# Radii of Ru particles nucleated throughout deposition

## Problem

Ru particles grow on SiO$_2$ by atomic layer deposition and are imaged from above in a scanning electron microscope. In the model used here, nuclei appear at random and independently on bare oxide, at a constant assumed rate $J=$ 5 × 10⁹ cm$^{-2}$ per cycle, where the area is that of bare oxide. Each nucleus starts with zero radius and grows as a hemisphere, its radius rising by an assumed $g=$ 0.04 nm per cycle. The oxide is bare at the start, uniform, and large compared with every particle. The cycle number $n$ is treated as continuous.

The count refers to **original nuclei**. A merged outline contributes one entry for each nucleus in it, and $r$ is $g$ times the age of that nucleus, whether or not it has met a neighbour. The density $f(r)$ is defined so that $f(r)\,dr$ is the number of such nuclei per total substrate area with radius between $r$ and $r+dr$.

1. Derive $f(r)$ and evaluate its two ends after 150 cycles.
2. A square field of side 500 nm is imaged after 150 cycles. How many nuclei centred in it are expected with radii from 1 to 2 nm, and how many from 4 to 5 nm?
3. After 50 cycles, how are the island volumes distributed, and what fraction of the nuclei has less than 1/8 of the largest volume?

## Solution, as comments in the margin

**Beside "nuclei appear on bare oxide": why may covered oxide be included?**

Bare area depends on earlier nuclei, so the real births do not form a process of uniform rate. Add fictitious births on covered oxide, also at rate $J$ per area and cycle. Real and fictitious births together then form a uniform Poisson process.

The additions cover nothing new. Suppose a fictitious nucleus is born at cycle $t'$ inside the circle of a real one born at $t$. Their centres are at most $g(t'-t)$ apart. A point inside the fictitious circle at cycle $n$ is at most $g(n-t')$ from its centre, hence at most

$$g(t'-t)+g(n-t')=g(n-t)$$

from the real centre. It is already covered.

**Beside "the bare fraction": where does the cube come from?**

A point is bare at cycle $n$ if no birth at any earlier cycle $t$ fell within $g(n-t)$ of it. The expected number of births that violate this is

$$\int_0^n J\,\pi g^2(n-t)^2\,dt=\frac{\pi Jg^2n^3}{3}=\kappa n^3,\qquad \kappa=\frac{\pi Jg^2}{3}.$$

The Poisson probability of none is the bare fraction,

$$\theta(n)=e^{-\kappa n^3}.$$

**Beside "the radius distribution": which cycle belongs in the exponent?**

The cycle of birth belongs there, not the cycle of imaging. A birth during $dt$ is independent of what happened before $t$, and it is real if its site is bare at $t$. Real births per total area therefore number $J\theta(t)\,dt$. Later coverage does not remove them from the count.

A nucleus of radius $r$ at cycle $n$ was born at $t=n-r/g$, and an interval $dr$ corresponds to a birth interval of length $dr/g$. Hence

$$\boxed{f(r)=\frac{J}{g}\exp\!\left[-\frac{\pi Jg^2}{3}\left(n-\frac{r}{g}\right)^3\right],\qquad 0<r<gn}$$

With cycles counted as pure numbers, $J/g$ has the unit cm$^{-2}$ nm$^{-1}$: nuclei per area and per interval of radius.

**Beside "the two ends": which one is higher?**

The logarithmic slope is

$$\frac{d\ln f}{dr}=\pi Jg\left(n-\frac{r}{g}\right)^2>0,$$

so the density rises towards large radii. The largest particles were born when all the oxide was bare; the smallest had less bare oxide on which to appear.

For the numbers, convert $J$ to 5.00 × 10⁻⁵ nm$^{-2}$ per cycle. Then

$\kappa=(\pi/3)\times$ 5.00 × 10⁻⁵ nm$^{-2}$ × (0.04 nm)$^2$ = 8.38 × 10⁻⁸.

At $n=$ 150 this gives $\kappa n^3=$ 0.283 and $\theta=$ 0.754. The ends are:

- $r\to gn=$ 6 nm: $f=J/g=$ 1.25 × 10¹¹ cm$^{-2}$ nm$^{-1}$
- $r\to0$: $f=J\theta(n)/g=$ 9.42 × 10¹⁰ cm$^{-2}$ nm$^{-1}$

**Beside "how many in a radius window": how is the exponential of a cube integrated?**

Return to birth cycles. Radii from $r_1$ to $r_2$ correspond to births from $t_1=n-r_2/g$ to $t_2=n-r_1/g$; the order reverses because larger particles are older. Put $u=\kappa t^3$, so that $dt=\tfrac13\kappa^{-1/3}u^{-2/3}du$. For a field of side $L$ the expected number is

$$M=L^2J\int_{t_1}^{t_2}e^{-\kappa t^3}dt=\frac{L^2J}{3\kappa^{1/3}}\left[\gamma\!\left(\tfrac13,\kappa t_2^3\right)-\gamma\!\left(\tfrac13,\kappa t_1^3\right)\right],$$

where $\gamma(s,x)=\int_0^x u^{s-1}e^{-u}du$. The factor $L^2J$ is a pure number per cycle: (500 nm)$^2$ × 5.00 × 10⁻⁵ nm$^{-2}$ = 12.5.

| Radii (nm) | Birth cycles | Expected nuclei |
|---|---|---|
| 1 to 2 | 100 to 125 | 277 |
| 4 to 5 | 25 to 50 | 311 |

The windows are equally wide, yet the one at larger radii holds more nuclei.

**Beside "flat at early times": what makes it flat?**

Over the whole range of radii,

$$e^{-\kappa n^3}\le\frac{g f(r)}{J}\le1.$$

Thus $f\to J/g$ throughout as $\kappa n^3\to0$. After 50 cycles $\kappa n^3=$ 0.0105, and the lower bound is 0.9896.

After 50 cycles the density is nearly flat, whereas after 150 cycles it climbs visibly from 0.754 of $J/g$ at the smallest radii to $J/g$ at the largest. The figure shows this as $gf(r)/J$ against $r/(gn)$, the radius as a fraction of the largest one, with $J=$ 5 × 10⁹ cm$^{-2}$ per cycle and $g=$ 0.04 nm per cycle held fixed.

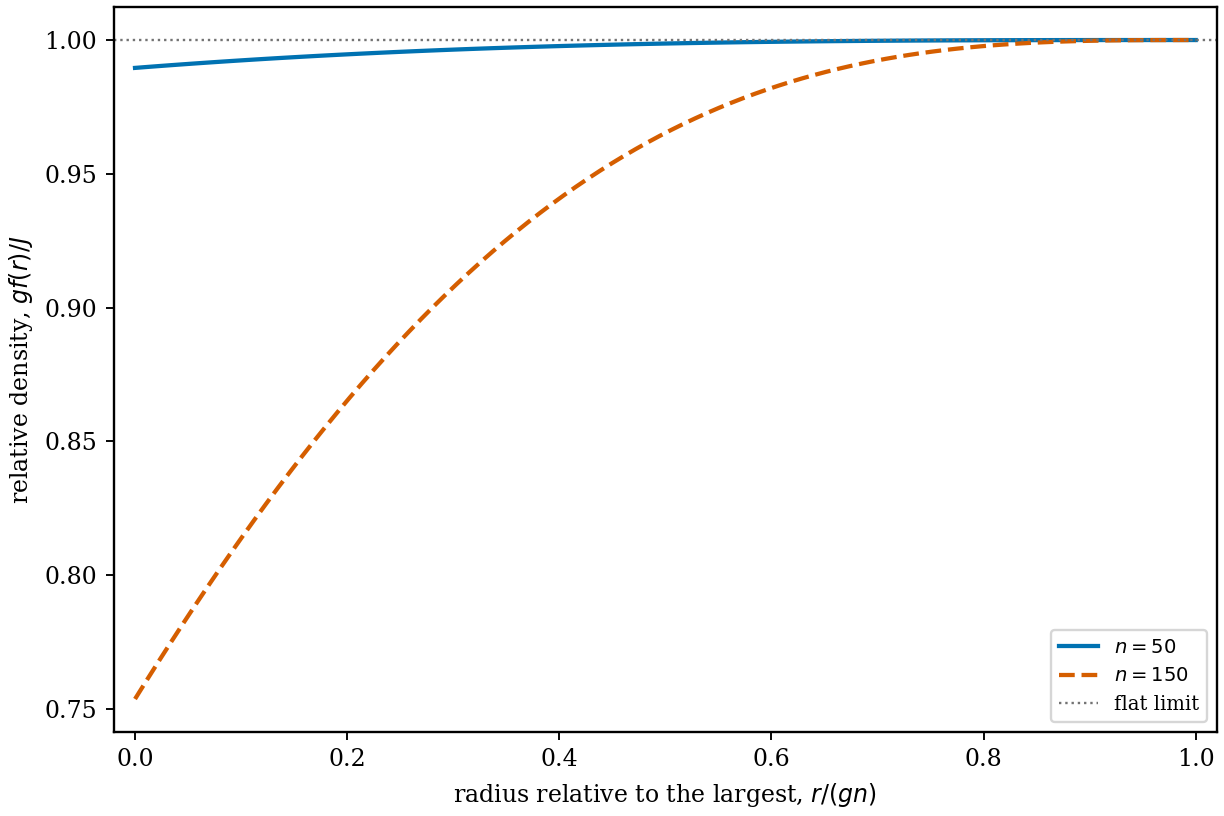

**Beside "island volumes": may each nucleus be treated as an island?**

This requires few contacts. Two nuclei of ages $s_1,s_2$ touch if their centres are less than $g(s_1+s_2)$ apart. Counting fictitious nuclei too can only raise the number of contacts. The density of nuclei that touch another is therefore at most

$$J^2\pi g^2\int_0^n\!\!\int_0^n(s_1+s_2)^2ds_1ds_2=\frac{7\pi J^2g^2n^4}{6}.$$

Since $\theta(t)\ge\theta(n)$ for $t\le n$, the density of real nuclei is at least $Jn\,e^{-\kappa n^3}$. The touching fraction is then at most $\tfrac72\kappa n^3e^{\kappa n^3}$, which is 0.0370 after 50 cycles. It vanishes in the same limit that makes $f$ flat.

**Beside "flat in radius": why is it not flat in volume?**

A hemisphere has $v=2\pi r^3/3$, so $dv=2\pi r^2dr$. Conservation of number, $q(v)\,dv=f(r)\,dr$, gives in the early limit

$$q(v)=\frac{J}{g}\,\frac{1}{2\pi r^2}=\frac{J}{g}\,(18\pi)^{-1/3}\,v^{-2/3},\qquad 0<v<\frac{2\pi(gn)^3}{3}.$$

Equal steps in radius span less volume at small $r$, which crowds the nuclei towards small $v$. The divergence at $v\to0$ is integrable: the total is $Jn$, the number born per area on fully bare oxide.

After 50 cycles the largest volume is $(2\pi/3)\times$ (2 nm)$^3$ = 16.8 nm$^3$. One eighth of that volume means half the largest radius, so the flat law puts 1/2 of the nuclei below it. With the full $f(r)$ the fraction is

$$1-\frac{\gamma(\tfrac13,\kappa n^3/8)}{\gamma(\tfrac13,\kappa n^3)},$$

which equals 0.4989. It lies below 1/2 because the younger, smaller nuclei had less bare oxide available.